Hubbard U of C60 on Ag(111): the surroundings inferred from charging energies

1. Definitions

Gaussian units are used: e > 0, e² = 14.40 eV Å, and polarisabilities are volumes. Let E(n) be the ground-state energy with n electrons on one molecule. Define

U = E(n+1) + E(n−1) − 2E(n).   (1)

Premise: the three charge states differ in the occupation m of one shell, with energy const + ξm + Um(m−1)/2, where ξ is the level energy. The second difference of this expression is U, so (1) is the Hubbard parameter.

For the free molecule, the ionisation energy is I = E(n−1) − E(n) and the affinity is A = E(n) − E(n+1). Hence

U₀ = I − A.

Take the singly charged cation as the state n. Then I and A are the second and first ionisation energies of the neutral molecule, and U is the energy of two holes on one molecule minus that of two holes on distant molecules.

2. The problem

The following readings are made for the exercise.

Free C60 molecule: U₀ = 3.12 eV
Single molecule on Ag(111): U₁ = 1.52 eV
Molecule in a monolayer on Ag(111): U₂ = 1.17 eV
Molecule deep in a thick film: U₃ = 1.26 eV
Nearest-neighbour spacing: R = 10.02 Å

Each energy has standard error σ = 0.03 eV, and R has σ_R = 0.03 Å. The five errors are independent.

Find the height d of the molecular centres above the image plane, the molecular polarisability α and the dielectric constant ε of the film, with their errors. Then predict U for the monolayer without the metal.

Premises of the model:

(a) There is no hopping between molecules or to the metal. The surroundings see the molecular charge as a point at its centre. They respond linearly and relax fully in each charge state.

(b) The silver is an ideal conductor bounded by a flat image plane. The height d is the same for the single molecule and the monolayer.

(c) The monolayer is assumed triangular, with z = 6 nearest neighbours. These are neutral points of isotropic polarisability α, treated to first order in α. More distant molecules are left out.

(d) The thick film is a dielectric continuum around a spherical cavity of radius a. The cavity is assumed to have the volume per molecule of an fcc lattice of spacing R: 4πa³/3 = R³/√2, so a = 5.54 Å.

All inferred values are parameters of this model.

3. Polarisation lowers U

A charge q on the molecule feels a potential V − κq from the surroundings, with V and κ independent of q. Building up the charge costs

W(q) = ∫₀^q (V − κq′) dq′ = Vq − κq²/2.

Define the polarisation energy of one elementary charge as Ep = κe²/2. The three states in (1) have charges q − e, q + e and q. The term in V cancels, and (q − e)² + (q + e)² − 2q² = 2e². Therefore

U = I − A − 2Ep,   (2)

whatever the charge of the reference state.

Born cavity. Outside the cavity the potential is q/(εr). Inside it is q/r − κq. Continuity at r = a gives κ = (1 − 1/ε)/a, so

2Ep = (e²/a)(1 − 1/ε).   (3)

Metal surface. The image charge −q lies at distance 2d and produces the potential −q/(2d) at the molecule, so

2Ep = e²/(2d).   (4)

Polarisable neighbours. A dipole p in a field F has energy p²/(2α) − p·F. The minimum, at p = αF, is −αF²/2. Couplings of induced dipoles to each other and to their images are bilinear in the dipoles and begin at order α². With F = q/R² at each of z neighbours,

2Ep = zαe²/R⁴.   (5)

Neighbours above a metal. Each neighbour now feels the charge and its image. Put x = 2d/R and s = √(1 + x²), so that the image is at distance sR from the neighbour. The field components along the layer and along the outward normal are

F∥ = (q/R²)(1 − s⁻³),   F⊥ = −(q/R²) x s⁻³.

Thus F² = (q²/R⁴) f(x), with

f(x) = 1 − 2s⁻³ + s⁻⁴.

For x > 0, f is positive as a sum of squares, and f < 1 because s⁻⁴ < 2s⁻³. As x → ∞, f → 1. The monolayer on the metal has

2Ep = e²/(2d) + f(x) zαe²/R⁴.   (6)

This is less than the sum of (4) and (5): the image weakens the field that polarises the neighbours.

4. Inversion

Form the differences

D₁ = U₀ − U₁ = 1.60 eV,
D₂ = U₁ − U₂ = 0.35 eV,
D₃ = U₀ − U₃ = 1.86 eV.

Insert (4), (6) and (3) into (2) and solve in turn:

d = e²/(2D₁),   x = e²/(RD₁),   (7)
α = D₂R⁴/(z e² f(x)),   (8)
1/ε = 1 − aD₃/e².   (9)

A unique solution with d > 0, α > 0 and ε > 1 exists if D₁ > 0, D₂ > 0 and 0 < D₃ < e²/a. Here e²/a = 2.60 eV, and all three conditions hold. The data give x = 0.898 and f = 0.483, and

d = 4.50 Å,   α = 85 Å³,   ε = 3.5.

5. Propagation of errors

Work to first order in the data errors δU₀, …, δU₃ and δR. The differences share readings, so expand in the independent readings before adding variances.

Height. From (7),

δd/d = (δU₁ − δU₀)/D₁,   σ_d/d = √2 σ/D₁ = 2.7 %.

Polarisability. Define the logarithmic slope

g = x f′/f = x²(6s⁻⁵ − 4s⁻⁶)/f = 1.15.

From (7), δx/x = −δD₁/D₁ − δR/R. From (8), δα/α = δD₂/D₂ + 4δR/R − g δx/x. Together,

δα/α = c₀δU₀ + c₁δU₁ + c₂δU₂ + (4 + g) δR/R,   (10)

where

c₀ = g/D₁ = 0.720 eV⁻¹,
c₁ = 1/D₂ − g/D₁ = 2.14 eV⁻¹,
c₂ = −1/D₂ = −2.86 eV⁻¹.

Hence

(σ_α/α)² = (c₀² + c₁² + c₂²)σ² + (4 + g)²(σ_R/R)²,

and σ_α/α = 11 %. The readings U₁ and U₂, whose difference D₂ carries the effect of the neighbours, supply 94 % of this variance.

Both d and α depend on U₀ and U₁. The covariance of their relative errors is σ²(c₁ − c₀)/D₁, which gives a correlation coefficient of 0.27.

Dielectric constant. Differentiate (9) and use a ∝ R:

δε/ε = (ε − 1)(δD₃/D₃ + δR/R),

σ_ε/ε = (ε − 1) √[2σ²/D₃² + (σ_R/R)²] = 5.8 %.

The factor ε − 1 magnifies the errors, because (3) saturates at e²/a for large ε. It magnifies a relative change of the assumed cavity radius in the same way.

Result:

d = 4.50 ± 0.12 Å,
α = 85 ± 9 Å³,
ε = 3.5 ± 0.2.

An offset common to all four energies cancels in D₁, D₂ and D₃ and leaves these values unchanged.

6. Dependence on the model

Three differences fix three parameters, so no residual is left to test the model. Adding (4) and (5), which amounts to setting f = 1, reproduces the same data with polarisability fα = 41 Å³. This lies 4.7 standard errors σ_α below the solution of (8), a shift that the propagated error does not contain.

7. Prediction: the monolayer without the metal

Let d → ∞ at fixed R and α. By (5) and (8), the neighbours then lower U by

P = zαe²/R⁴ = D₂/f = 0.72 eV,

and U₄ = U₀ − P. Since δP/P = δα/α − 4δR/R, equation (10) gives

δU₄ = (1 − Pc₀)δU₀ − Pc₁δU₁ − Pc₂δU₂ − Pg δR/R.

Adding the four variances,

U₄ = 2.40 ± 0.08 eV.

The metal therefore lowers U of the monolayer by

U₄ − U₂ = D₁ − D₂(1/f − 1) = 1.23 eV,

which is less than the e²/(2d) = 1.60 eV by which it lowers U of a single molecule.

The gap between the single-molecule and monolayer curves widens from D₂ = 0.35 eV at the inferred height to P = 0.72 eV far from the metal, where they approach U₀ and U₄. The curves show U against the height d at fixed R = 10.02 Å and α = 85 Å³. The curve with f = 1 and the same α ignores the weakening of the field by the image, and so passes 0.37 eV below the reading U₂.

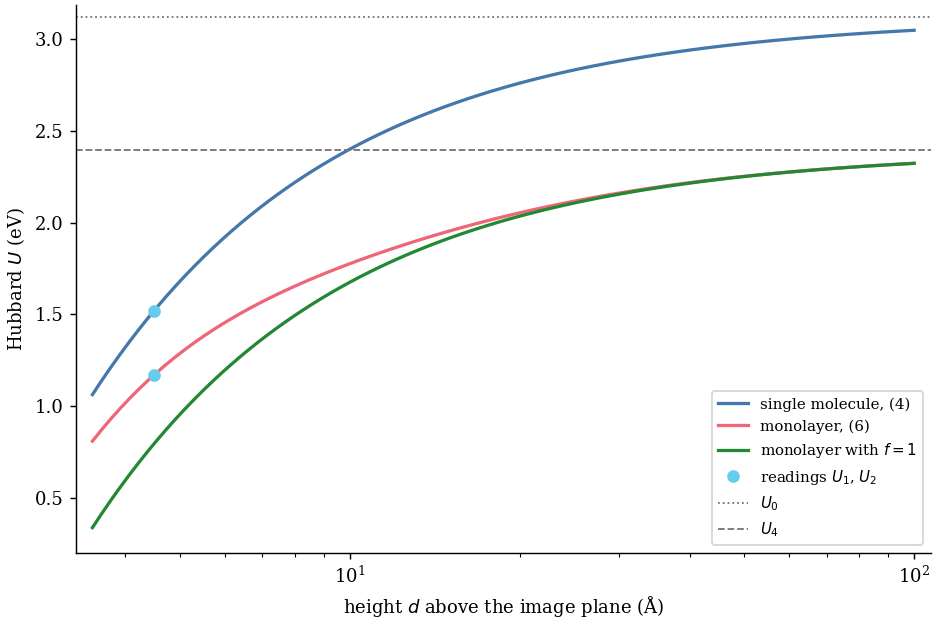

